SWITCH-OFF POSITION FOR SOFT LANDING IN AN ELECTROSTATIC RELAY

The statement. A movable plate of area A faces a fixed electrode across a gap g and hangs on a spring of stiffness k. It starts from rest, is driven at constant voltage V, and meets its contact after a travel x_c < g. Without damping it arrives with zero speed if the voltage is removed at the position x₁ given by

1/(g − x₁) = 1/g + k x_c²/(ε₀ A V²),   (1)

provided that the drive carries the plate to x₁ and that x₁ does not exceed x_c.

The comments below take up the phrases of this statement one by one.

PREMISES

Comment 1, on "position". The displacement x counts from the unstrained spring and is positive towards the electrode. The plate moves as a rigid body of effective mass m and stays parallel to the electrode. The field is that of a parallel-plate capacitor without fringes, so the capacitance is C(x) = ε₀ A/(g − x). The contact is a stop at x = x_c, where a gap g − x_c remains between plate and electrode.

Comment 2, on "removed". Removing the voltage means that the source is disconnected and the two plates are joined, so that the charge drains and the force vanishes. Opening the circuit alone leaves the charge on the plates and the force in place. Comment 17 works out that case.

Comment 3, on the shape of (1). Three ratios carry the whole result:

β = ε₀ A V²/(k g³),   c = x_c/g,   s = x₁/g.

Multiplying (1) by g gives 1/(1 − s) = 1 + c²/β, and solving for s gives

s = c²/(β + c²).   (2)

The mass does not appear in (2). It sets how long the motion takes, and it leaves the switch-off position unchanged.

FIRST DERIVATION: NEWTON'S LAW AND THE MOVING APEX

Comment 4, the idea. At each instant of the drive, ask where the plate would turn round if the voltage were removed now. Call that place the apex a. The drive pushes the apex outwards, and the right moment for removal is the moment when the apex reaches the contact.

Comment 5, the apex without voltage. Let ω = √(k/m), let v be the velocity, and define a ≥ 0 by

a² = x² + v²/ω².

With the voltage off, Newton's law reads dv/dt = −ω² x. Then

d(a²)/dt = 2 x v + (2 v/ω²)(−ω² x) = 0,

so a stays constant. At the turning point v = 0, and the definition gives x = a there. A plate that moves outwards from x ≥ 0 therefore turns at x = a, if no contact stops it earlier.

Comment 6, the apex under voltage. The plates attract each other with the force

F(x) = ε₀ A V²/[2 (g − x)²],

and Newton's law becomes dv/dt = F/m − ω² x. The spring terms cancel as before, and the force term stays:

d(a²)/dt = 2 v F/(m ω²) = 2 v F/k.

Since v dt = dx, the time drops out:

d(a²)/dx = 2F/k = ε₀ A V²/[k (g − x)²].

Comment 7, the integration. The start from rest at x = 0 means a = 0 there. Integrating from 0 to x gives

a²(x) = [ε₀ A V²/k] · [1/(g − x) − 1/g].   (3)

Comment 8, the landing. Three cases follow from the value of a at removal. If a < x_c, the plate turns back before the contact. If a > x_c, it strikes the contact with the speed ω √(a² − x_c²). If a = x_c, it reaches the contact with zero speed. Setting a(x₁) = x_c in (3) and dividing by ε₀ A V²/k gives (1).

The right side of (3) rises steadily from zero at x = 0 and grows without bound as x approaches g. Hence one value of x₁, and no second one, satisfies the condition.

SECOND DERIVATION: THE CHARGE LEDGER

Comment 9, the idea. This route never writes down a force. It counts the energy that leaves the source and subtracts what ends up as heat. The rest must be in the moving plate and its spring.

Comment 10, the circuit. The source is connected through a small resistance R, and the plates are later joined through a resistance of the same kind. Write C₀ = C(0) and C₁ = C(x₁). The limit R → 0 is taken at the end, so that charging and discharging take no time and the plate does not move while they last.

Comment 11, why a vanishing resistance still makes heat. When a fixed capacitance C is charged to V through R, the current is (V/R) exp(−t/RC). The heat is

∫₀^∞ R i² dt = (V²/R) · (RC/2) = C V²/2,

and R has cancelled. The discharge has a current of the same form and gives the same heat.

The drive phase is different. There the current tends to V dC/dt, which stays finite because the plate moves at finite speed and keeps away from the electrode. The heat R ∫ i² dt over the finite drive time then tends to zero with R.

Comment 12, the ledger. Each stage obeys: supplied by the source = gained by the field + heat + gained by the plate and spring.

Closing the circuit at x = 0:
  supplied C₀V²; field C₀V²/2; heat C₀V²/2; plate and spring 0.

Drive from 0 to x₁:
  supplied (C₁ − C₀)V²; field (C₁ − C₀)V²/2; heat 0; plate and spring (C₁ − C₀)V²/2.

Removal at x₁:
  supplied 0; field −C₁V²/2; heat C₁V²/2; plate and spring 0.

Coast from x₁ to x_c:
  all four entries are 0.

In the drive stage the source moves the charge (C₁ − C₀)V through the voltage V. Half of that energy raises the field energy CV²/2, and energy conservation assigns the other half to the plate and spring.

Comment 13, the landing. At the contact the speed is to be zero, so the whole mechanical energy is the spring energy k x_c²/2. The ledger demands

(C₁ − C₀)V²/2 = k x_c²/2.

With C₁ − C₀ = ε₀ A [1/(g − x₁) − 1/g], division by ε₀ A V²/2 gives (1) again.

The ledger also gives a yield. The source has supplied C₁V² in total, and the mechanical share is

(C₁ − C₀)/(2C₁) = x₁/(2g).

WHAT EACH ROUTE ASSUMES

Comment 14, the premises side by side.

Both routes assume a start from rest with the spring unstrained, no damping, a constant V up to x₁, zero voltage after it, and a plate that does reach x₁.

The first route assumes the force law of the parallel plates, Newton's law with a constant mass, and a linear spring. Linearity enters in comment 5, where it makes a constant during the coast. The route needs no statement about the source, the resistance or the energy in the field.

The second route assumes energy conservation for the source, field, resistance and plate together, and a circuit that charges and discharges while the plate stands still. It needs the capacitance at two positions and the spring energy at one. It needs no force law and no equation of motion. For another capacitance C(x) and another spring energy U(x), with U(0) = 0, the same ledger therefore gives

V² [C(x₁) − C(0)]/2 = U(x_c).

The routes meet in one point. The ledger holds for every position x of the drive, so its derivative with respect to x is the force on the plate:

(V²/2) dC/dx = ε₀ A V²/[2 (g − x)²].

The second route thus delivers what the first takes as a premise.

THE TWO PROVISOS

Comment 15, on "provided that the drive carries the plate to x₁". With u = x/g, equation (3) and the definition of a give the speed during the drive:

v²/(ω² g²) = β u/(1 − u) − u².   (4)

The right side is positive where β > u(1 − u). The product u(1 − u) has its maximum 1/4 at u = 1/2, so the middle of the gap is the hardest place to pass.

The second proviso, s ≤ c, turns by (2) into c ≤ β + c², that is β ≥ c(1 − c). How the two provisos combine depends on the travel.

Travel below half the gap, c < 1/2. If β ≥ c(1 − c), then s ≤ c, and for every u between 0 and s the product u(1 − u) is below c(1 − c) and hence below β. The plate gets through. The condition β ≥ c(1 − c) covers both provisos.

Travel of half the gap or more, c ≥ 1/2. Suppose β ≤ 1/4. Then β ≤ c², and (2) gives s ≥ 1/2, so the switch-off point lies at or beyond the middle of the gap. For β < 1/4 the plate turns back before the middle. For β = 1/4 equation (4) becomes

v²/(ω² g²) = u (1 − 2u)²/[4 (1 − u)],

so v falls in proportion to the remaining distance near u = 1/2, and the approach takes infinite time. Hence β > 1/4 is necessary. It is also sufficient: the speed is then positive at every u between 0 and 1, and c(1 − c) ≤ 1/4 < β gives s < c. The drive voltage must therefore exceed

V_D = √[k g³/(4 ε₀ A)]   for x_c ≥ g/2.   (5)

A GOLD CANTILEVER

Comment 16, the numbers. The relay has a gap of 1 µm and a travel of 0.6 µm, so c = 0.600, and (5) applies.

The stiffness comes from a model beam cut from a single crystal of gold, with its edges along the cube axes. Compiled room-temperature values listed by D. N. Blaschke are C₁₁ = 192.44 GPa and C₁₂ = 162.98 GPa. Uniaxial stress along a cube axis then meets Young's modulus

E = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/(C₁₁ + C₁₂) = 43.0 GPa.

A beam of length L, width w and thickness h has the bending stiffness E w h³/12. In the theory of slender beams, a force P at the tip produces at distance z from the clamp the curvature P(L − z)/(E w h³/12). The tip deflection is the integral of (L − z) times the curvature, which is P L³/3 divided by E w h³/12. Hence

k = E w h³/(4 L³).

The assumed dimensions are L = 120 µm, w = 40 µm and h = 4 µm, which give k = 15.9 N/m. The plate at the tip has an assumed area of 2000 µm², and the assumed effective mass is 2 × 10⁻¹⁰ kg. The tilt of the tip is left out, as comment 1 laid down. All results below belong to this model.

The least drive voltage from (5) is V_D = 15.0 V. Equation (2) gives these switch-off positions:

V = 16 V:  β = 0.285,  x₁ = 0.558 µm
V = 20 V:  β = 0.445,  x₁ = 0.447 µm
V = 30 V:  β = 1.00,  x₁ = 0.264 µm

A higher voltage moves the switch-off point towards the start. As V comes down to V_D, x₁ rises towards g c²/(1/4 + c²) = 0.590 µm, which is still short of the contact.

All three curves join the same coasting arc, which falls to zero speed at the contact. They show the speed v of the gold cantilever's plate against its position x for drives at 16 V, 20 V and 30 V, each removed at its own x₁, with the gap held at 1 µm and the travel at 0.6 µm. The sharp peak of each curve marks x₁.

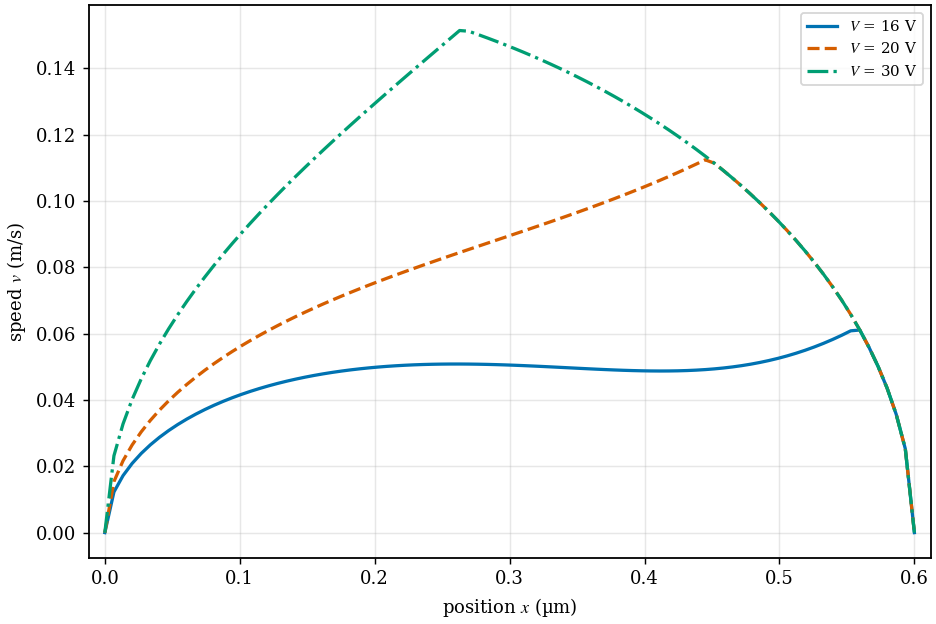

The proviso x₁ ≤ x_c alone does not protect this relay. At 14.8 V equation (2) returns x₁ = 0.596 µm, a position before the contact. Yet β = 0.244 lies below 1/4, and the plate turns back at 0.421 µm. It never arrives at the calculated switch-off point.

Comment 17, on a circuit that is merely opened. The plates then keep the charge Q = C₁V. The force between plates of fixed charge is Q²/(2 ε₀ A), independent of the gap, so it keeps the value F₁ = F(x₁) that it had at x₁. The kinetic energy at x₁ is just what the spring takes up on the way to x_c, and the work of the remaining force is left over at the contact:

m v²/2 = F₁ (x_c − x₁).

At 20 V this means an impact at 0.133 m/s. If the voltage stays on all the way, (4) with u = c gives 0.156 m/s.

FROM POSITION TO TIME

Comment 18, when to switch. A timer needs instants in place of positions. Integrating dt = dx/v with (4), and substituting u = y² to remove the singular start, gives the drive time

t₁ = (1/ω) ∫₀^√s 2 dy/√[β/(1 − y²) − y²].

During the coast x = x_c cos[ω(T − t)], where T is the landing time. Setting x = x₁ at t = t₁ gives the coast time

T − t₁ = (1/ω) arccos(x₁/x_c).

At 20 V the drive lasts 7.63 µs and the coast 2.59 µs. Both times scale with √m.

Comment 19, a check in the time domain. An undamped oscillator at rest answers a force F(t) with

x(T) = [1/(mω)] ∫ F(t) sin[ω(T − t)] dt,
v(T) = (1/m) ∫ F(t) cos[ω(T − t)] dt,

both taken from 0 to t₁, since the force is zero afterwards. With the times of comment 18, the first integral evaluates to x(T) = 0.600 µm, the position of the contact. The second vanishes to within the accuracy of the numerical integration.

ERRORS AND HOLDING

Comment 20, on "zero speed" when the switch is late or early. Let the removal come at x₁ + δ, still before the contact. The extra work of the drive becomes kinetic energy at the contact:

m v²/2 = (ε₀ A V²/2) · [1/(g − x₁ − δ) − 1/(g − x₁)].

For small δ the right side is F₁ δ, so the impact speed grows as √δ. If the removal comes early by δ, the apex falls short of the contact. From d(a²)/dx = 2F/k the shortfall is F₁ δ/(k x_c) for small δ, which is linear in δ.

For δ = 10 nm at 20 V, late removal gives an impact at 0.0344 m/s. Early removal leaves the plate 12.0 nm short of the contact. The plate passes x₁ at the speed ω √(x_c² − x₁²) = 0.113 m/s, so this δ corresponds to a timing error of about 89 ns.

Comment 21, on "constant voltage V". For a fixed switch-off position, (3) makes the apex proportional to V. A drive that is weak by a small fraction misses the contact by the same fraction of the travel, provided that it still carries the plate to x₁.

Comment 22, on what follows the landing. At the contact the plate is at rest, but the spring pulls it back with the force k x_c. A voltage V_h restored at the instant of landing holds the plate if ε₀ A V_h²/[2 (g − x_c)²] ≥ k x_c, that is if

ε₀ A V_h²/(k g³) ≥ 2c(1 − c)².

The right side equals 1/4 at c = 1/2 and falls as c rises from there to 1, because its derivative 2(1 − c)(1 − 3c) is negative in that range. For a travel of half the gap or more, every drive voltage above V_D therefore also holds the closed relay. For the gold cantilever the least holding voltage is 13.1 V.